Question: Where does the Miyakawa–Dexter energy-gap law for multiphonon relaxation come from?

I am trying to understand the nonradiative decay of a rare-earth ion in a crystal, say Pr³⁺ going from ³P₀ to ¹D₂ in LaF₃, when the gap ΔE has to be taken up by p phonons of energy ħω. I would like to derive

W = W₀ exp(−αΔE), with α = [ln(p/S) − 1]/(ħω),

and

W(T)/W(0) ≈ [1 − exp(−ħω/k_BT)]^(−p),

where S is the Huang–Rhys factor. What has to be assumed to get them? How can the first be an exponential in ΔE when α itself contains p = ΔE/(ħω)? And if two promoting phonons replace ΔE by ΔE − 2ħω, does the exponent in the temperature law drop to p − 2?

Answer

Both formulas follow from the leading term of the Huang–Rhys function, which is the thermally averaged probability that a jump between two displaced sets of oscillators creates p quanta. The derivation below also shows that α differs from the slope of ln W against ΔE, that the temperature law needs the extra condition 2Sn ≪ 1, with n the thermal phonon number, and that promoting phonons leave its exponent at p.

1. Premises and conventions

Premise 1. The ion has two nondegenerate electronic states, an upper one U and a lower one L. The gap ΔE is the energy difference between their vibrational ground levels.

Premise 2. The vibrations are harmonic and share one frequency ω, the same in both electronic states. The accepting modes, with annihilation operators a_j, have different equilibrium positions in U and L. Two promoting modes, with operators c₁ and c₂, have the same equilibrium positions in both. With the common zero-point energy dropped, the vibrational Hamiltonians are

H_U = ΔE + ħω Σ_j a_j†a_j + H_P,
H_L = ħω Σ_j (a_j† − g_j)(a_j − g_j) + H_P,   (1)

where H_P = ħω(c₁†c₁ + c₂†c₂) and the displacements g_j are real and dimensionless. The Huang–Rhys factor is defined as S = Σ_j g_j². The mean of H_L in the vibrational ground state of U is then Sħω.

Premise 3. Before the jump the vibrations are in thermal equilibrium in state U at temperature T. With λ = exp(−ħω/k_BT), each mode holds m quanta with probability P_m = (1 − λ)λ^m, so its mean occupation n obeys

n = λ/(1 − λ),   n + 1 = 1/(1 − λ).   (2)

Premise 4. The states are coupled by V|L⟩⟨U| plus its Hermitian conjugate. The operator V is either a constant J, or J′X₁, or J″X₁X₂, where X₁ = c₁ + c₁† and X₂ = c₂ + c₂†. These three cases have no, one and two promoting phonons. The real energies J, J′ and J″, like S, ω and ΔE, do not depend on temperature. The coupling is weak enough for Fermi's golden rule to apply and for the vibrations to stay in equilibrium during the decay.

Premise 5. The continuum of final states that the golden rule requires is represented by giving each vibrational line a rectangular profile of width ħω and unit area. The gap is a whole number of quanta, ΔE = pħω, with p ≥ 1.

2. From the golden rule to the Huang–Rhys function

Let i label the vibrational states of U, with thermal weights P_i, and f those of L. The golden rule gives the rate

W = (2π/ħ) Σ_i Σ_f P_i |⟨f|V|i⟩|² δ(E_f − E_i).   (3)

If f holds q more quanta than i, summed over all modes, then E_f − E_i = qħω − ΔE = (q − p)ħω. By premise 5 the delta function becomes 1/(ħω) for q = p and zero for every other q.

Take the constant coupling V = J first. The promoting modes have the same eigenstates in U and L, so orthogonality keeps their quantum numbers fixed, and their thermal weights sum to 1. What remains is

W = K F_p,   K = 2πJ²/(ħ²ω),   (4)

where the Huang–Rhys function is

F_q = Σ P_i |⟨f|i⟩|²,   (5)

the sum running over all pairs of accepting-mode states in which f has q more quanta than i. The integer q can have either sign. The constant K is a rate and F_q is a pure number.

3. The generating function

The restriction on the sum in (5) is removed by forming

G(θ) = Σ_q F_q exp(iqθ).

The modes are independent and their contributions to q add, so G is a product of one factor per mode. Consider one mode with operator a, displacement g and number operator N = a†a, and define

D(z) = exp(za† − z*a).

When the commutator [A, B] is a number, the Baker–Campbell–Hausdorff formula reads exp(A) exp(B) = exp(A + B) exp([A, B]/2). With [a, a†] = 1 it gives

D(z₁)D(z₂) = exp[i Im(z₁z₂*)] D(z₁ + z₂),
D(z) = exp(−|z|²/2) exp(za†) exp(−z*a).   (6)

Since D(g) a D(g)† = a − g, the eigenstates of this mode in L are D(g)|m′⟩, where |m′⟩ are its number states in U. The overlap with an initial state |m⟩ is therefore ⟨m′|D(−g)|m⟩, and the factor of this mode in G is

G₁(θ) = Σ_m Σ_m′ P_m ⟨m|D(g)|m′⟩ ⟨m′|D(−g)|m⟩ exp[i(m′ − m)θ].

The phases can be written as operators acting on the number states, after which completeness removes the sum over m′:

G₁(θ) = ⟨D(g) exp(iθN) D(−g) exp(−iθN)⟩.

Here the outer brackets denote the thermal average. Conjugation with exp(iθN) multiplies a† by exp(iθ) and a by exp(−iθ), so the last three operators combine to D(−g exp(iθ)). The first line of (6) then gives

G₁(θ) = exp(ig² sin θ) ⟨D(z)⟩,   z = g[1 − exp(iθ)].

To find ⟨D(z)⟩, expand the two operator exponentials in the second line of (6). Terms with unequal powers of a† and a have no diagonal matrix elements. For equal powers,

⟨(a†)^k a^k⟩ = (1 − λ) Σ_m m(m − 1)…(m − k + 1) λ^m
= (1 − λ) λ^k (d/dλ)^k [1/(1 − λ)] = k! n^k.

Summing over k gives

⟨D(z)⟩ = exp(−|z|²/2) Σ_k (−|z|²)^k n^k/k! = exp[−(n + 1/2)|z|²].   (7)

Now |z|² = 2g²(1 − cos θ), so

G₁(θ) = exp[−g²(2n + 1)(1 − cos θ) + ig² sin θ].

All modes have the same n, and multiplying their factors replaces g² by S. Writing the sine and cosine as exponentials, we obtain

G(θ) = exp[S(n + 1)(exp(iθ) − 1) + Sn(exp(−iθ) − 1)].   (8)

Setting θ = 0 shows that the F_q sum to 1. The first derivative at θ = 0 shows that the mean of q is S(n + 1) − Sn = S at every temperature.

4. Reading off the coefficients

Equation (8) is a product of two Poisson generating functions. One counts emitted quanta, with mean S(n + 1), and the other counts absorbed quanta, with mean Sn. Expand both in powers of exp(±iθ). For q ≥ 0 the coefficient of exp(iqθ) collects the terms with q + k emissions and k absorptions:

F_q = exp[−S(2n + 1)] Σ_k [S(n + 1)]^(q+k) (Sn)^k/[(q + k)! k!],   (9)

with k = 0, 1, 2, …. Introduce the abbreviation

x = S²n(n + 1).

The modified Bessel function has the series I_q(2√x) = Σ_k x^(k+q/2)/[k!(q + k)!]. Comparison with (9) gives, for T > 0,

F_q = exp[−S(2n + 1)] [(n + 1)/n]^(q/2) I_q(2√x).   (10)

Changing the sign of q interchanges the emission and absorption means, so F_(−q) = [n/(n + 1)]^q F_q = λ^q F_q. The reverse jump, from L to U, has the same S and needs q = −p. Its rate is therefore exp(−ΔE/k_BT) times W, as detailed balance requires.

5. The leading term and its error

Take the k = 0 term out of the sum (9):

F_q = exp[−S(2n + 1)] ([S(n + 1)]^q/q!) R_q,
R_q = Σ_k x^k q!/[k!(q + k)!] = 1 + x/(q + 1) + ….   (11)

No term of R_q is negative. Also (q + k)!/q! is a product of k factors, each at least q + 1, so the k-th term is at most [x/(q + 1)]^k/k!. Summing these upper bounds gives

1 ≤ R_q ≤ exp[x/(q + 1)].   (12)

Consequently, when S²n(n + 1) ≪ p + 1, the factor R_p is close to 1 and

F_p ≈ exp[−S(2n + 1)] [S(n + 1)]^p/p!.   (13)

This term describes the emission of p quanta with none absorbed. It is a lower bound on F_p, and (12) limits the amount by which it falls short. At T = 0 we have x = 0, and (13) is an equality.

6. The energy-gap law

At T = 0, equations (4) and (13) give

W(0) = K exp(−S) S^p/p!.   (14)

Stirling's formula, with its remainder, is

p! = √(2πp) (p/e)^p exp(r_p),   0 < r_p < 1/(12p).

Inserting it into (14) produces the factor (eS/p)^p, which equals exp(−p[ln(p/S) − 1]). In the p that multiplies the square bracket, substitute p = ΔE/(ħω). The result is the Miyakawa–Dexter form

W(0) ≈ W₀ exp(−αΔE),
α = [ln(p/S) − 1]/(ħω),   W₀ = K exp(−S)/√(2πp).   (15)

The right-hand side exceeds (14) by the factor exp(r_p), which is below exp[1/(12p)]. The coefficient α is positive when p > eS.

Both α and W₀ depend on the gap through p, so (15) is not a pure exponential. To find the slope, compare gaps that differ by one quantum at fixed J, S and ω. Writing W_p for the rate (14) at order p,

W_(p+1)/W_p = S/(p + 1) = exp(−α_loc ħω),
α_loc = ln[(p + 1)/S]/(ħω).   (16)

The local slope of ln W against ΔE is thus −α_loc, and α_loc exceeds α by [1 + ln(1 + 1/p)]/(ħω). The 1 in this difference comes from the variation of α itself, because the derivative of p[ln(p/S) − 1] with respect to p is ln(p/S).

Applying (16) s times in succession gives

W_(p+s)/W_p = exp(−α_loc sħω) / Π_k [1 + k/(p + 1)],

with k running from 0 to s − 1. Since 1 + u ≤ exp(u), the product lies between 1 and exp[s(s − 1)/(2(p + 1))]. A pure exponential with the constant slope −α_loc therefore describes a range of s quanta as long as s(s − 1) ≪ 2(p + 1). This is the sense in which the rate is exponential in the gap.

7. Temperature dependence

Equation (13) differs from its value at T = 0 in two ways: S^p becomes [S(n + 1)]^p, and exp(−S) becomes exp[−S(2n + 1)]. The Stirling step can be repeated unchanged, so the form (15) holds at finite temperature with

α(T) = [ln(p/(S(n + 1))) − 1]/(ħω),
W₀(T) = K exp[−S(2n + 1)]/√(2πp).

The ratio of rates needs no Stirling step, because K and p! cancel. From (4), (11) and (14),

W(T)/W(0) = (n + 1)^p exp(−2Sn) R_p.   (17)

The first factor is the stimulated emission of p quanta, each contributing n + 1. The second is the ratio of the normalising exponentials, and the third adds the processes in which quanta are also absorbed. If both x ≪ p + 1 and 2Sn ≪ 1, the last two factors are close to 1. Using (2) for n + 1, we then have

W(T)/W(0) ≈ [1 − exp(−ħω/k_BT)]^(−p).   (18)

The condition on x does not imply the condition on 2Sn: raising p at fixed S and n brings R_p toward 1 and leaves exp(−2Sn) unchanged.

8. Promoting phonons

Now let V depend on the promoting coordinates. The vibrational states are products over modes, so each matrix element in (3) is an accepting-mode overlap times a promoting-mode matrix element. The operator X = c + c† changes the occupation of its mode by one, with

|⟨m + 1|X|m⟩|² = m + 1,   |⟨m − 1|X|m⟩|² = m.

The thermal averages are n + 1 for emission and n for absorption. Energy conservation still fixes the net number of quanta created in all modes together at p. If the promoting mode gains a quantum, the accepting modes must gain p − 1; if it loses one, they must gain p + 1. For V = J′X₁ the rate is therefore

W′ = K′[(n + 1)F_(p−1) + nF_(p+1)],   (19)

with K′ = 2πJ′²/(ħ²ω).

For V = J″X₁X₂ each of the two modes emits or absorbs independently. Both emit with weight (n + 1)², one emits while the other absorbs with total weight 2n(n + 1), and both absorb with weight n². Hence

W″ = K″[(n + 1)²F_(p−2) + 2n(n + 1)F_p + n²F_(p+2)],   (20)

with K″ = 2πJ″²/(ħ²ω). From here on take p ≥ 3.

To compare the terms, note from (11) that no term of R_q grows with q, so R_(q+2) ≤ R_q. It follows that

nF_(q+2)/[(n + 1)F_q] = x R_(q+2)/[(q + 1)(q + 2)R_q] ≤ x/[(q + 1)(q + 2)].   (21)

Put y = x/[p(p − 1)]. By (21) with q = p − 2, the second term of (20) is at most 2y times the first. Using (21) once more with q = p, the third is at most y² times the first. Inserting (11) for F_(p−2) and bounding R_(p−2) by (12), we find

W″ = K″ exp[−S(2n + 1)] (n + 1)^p [S^(p−2)/(p − 2)!] C,
1 ≤ C ≤ (1 + y)² exp[x/(p − 1)].   (22)

The correction factor C is close to 1 when x ≪ p − 1, and it equals 1 at T = 0. There (22) is just (14) with K″ in place of K and p − 2 in place of p. Since (p − 2)ħω = ΔE − 2ħω, the Stirling step gives

W″(0) ≈ W₀″ exp[−α″(ΔE − 2ħω)],
α″ = [ln((p − 2)/S) − 1]/(ħω),   W₀″ = K″ exp(−S)/√(2π(p − 2)).   (23)

So two promoting phonons replace ΔE by ΔE − 2ħω wherever the gap appears, including inside the logarithm and the prefactor. The same steps applied to (19) at T = 0 give the replacement ΔE − ħω for one promoting phonon.

The exponent of the temperature law stays at p. In (22) the accepting modes supply (n + 1)^(p−2) and the promoting modes supply (n + 1)², so that

W″(T)/W″(0) = (n + 1)^p exp(−2Sn) C.   (24)

This reduces to (18) when x ≪ p − 1 and 2Sn ≪ 1. Dividing (22) at T = 0 by (14) shows what the shorter gap is worth:

W″(0)/W(0) = (J″/J)² p(p − 1)/S².   (25)

The coupling through two promoting phonons gives the larger rate as soon as |J″/J| exceeds S/√(p(p − 1)).

9. Numerical illustration

Take a model of the ³P₀ → ¹D₂ relaxation of Pr³⁺ in LaF₃, with ³P₀ as U and ¹D₂ as L, each treated as a single level under premises 1 to 5. All parameters are assumed round values, so the results belong to the model and are not data on the crystal. Energies are quoted as wavenumbers, that is, divided by hc, which gives α the unit cm.

Assume a gap of 3600 cm⁻¹ and a phonon energy of 400 cm⁻¹, so that p = 9. Assume also S = 0.3 and a constant coupling J = 10 cm⁻¹.

At T = 0, equation (4) has K = 2.96 × 10¹¹ s⁻¹ and F_p = 4.02 × 10⁻¹¹, which gives

W(0) = 11.9 s⁻¹.

The gap law (15) has α = 0.00600 cm and W₀ = 2.91 × 10¹⁰ s⁻¹. It yields 12.0 s⁻¹, which is 0.93 % above the value from (14). The local slope (16) is α_loc = 0.00877 cm, or 1.46 times α. Widening the gap by one quantum divides the rate by 33.3.

The difference between α and the local slope (16) shows when the rate (14) is plotted against the gap, with p! interpolated by Γ(p + 1) and with S = 0.3, J = 10 cm⁻¹ and the phonon energy of 400 cm⁻¹ held fixed. On the logarithmic scale the rate bends only gently, and the straight line of slope −α_loc follows it closely near the assumed gap of 3600 cm⁻¹. The law (15) with α and W₀ frozen at their values for that gap falls too slowly and merely crosses the curve there, so both must be evaluated anew for each gap.

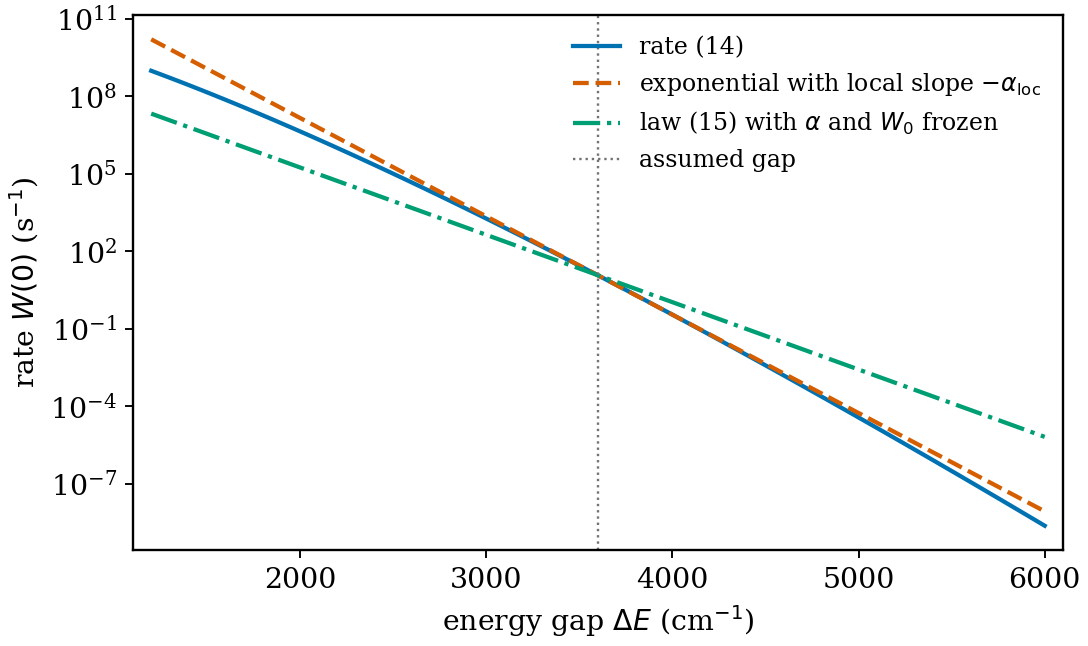

The three factors of (17) and their product are as follows.

At T = 150 K, n = 0.0220:
(n + 1)^p = 1.22,   exp(−2Sn) = 0.987,   R_p = 1.0002,   W(T)/W(0) = 1.20.

At T = 300 K, n = 0.172:
(n + 1)^p = 4.18,   exp(−2Sn) = 0.902,   R_p = 1.0018,   W(T)/W(0) = 3.77.

At T = 600 K, n = 0.621:
(n + 1)^p = 77.4,   exp(−2Sn) = 0.689,   R_p = 1.0091,   W(T)/W(0) = 53.8.

The leading term (13) is within 1 % of the full Huang–Rhys function at all three temperatures. The simple law (18) also drops exp(−2Sn), and it overestimates the ratio by 1.3 %, 11 % and 44 %, in order of rising temperature.

Finally, replace the constant coupling by one through two promoting phonons, with an assumed J″ = 1 cm⁻¹. The accepting modes now take up 2800 cm⁻¹, and α″ = 0.00537 cm. Equation (22) gives W″(0) = 95.1 s⁻¹, and the shifted gap law (23) gives 96.3 s⁻¹. Although J″ is smaller than J, this rate is 8 times W(0), because the factor p(p − 1)/S² in (25) equals 800. Warming from zero to 300 K multiplies W″ by 3.777 according to (20), against 3.773 for the constant coupling, so the two couplings give the same temperature factor to within 1 %.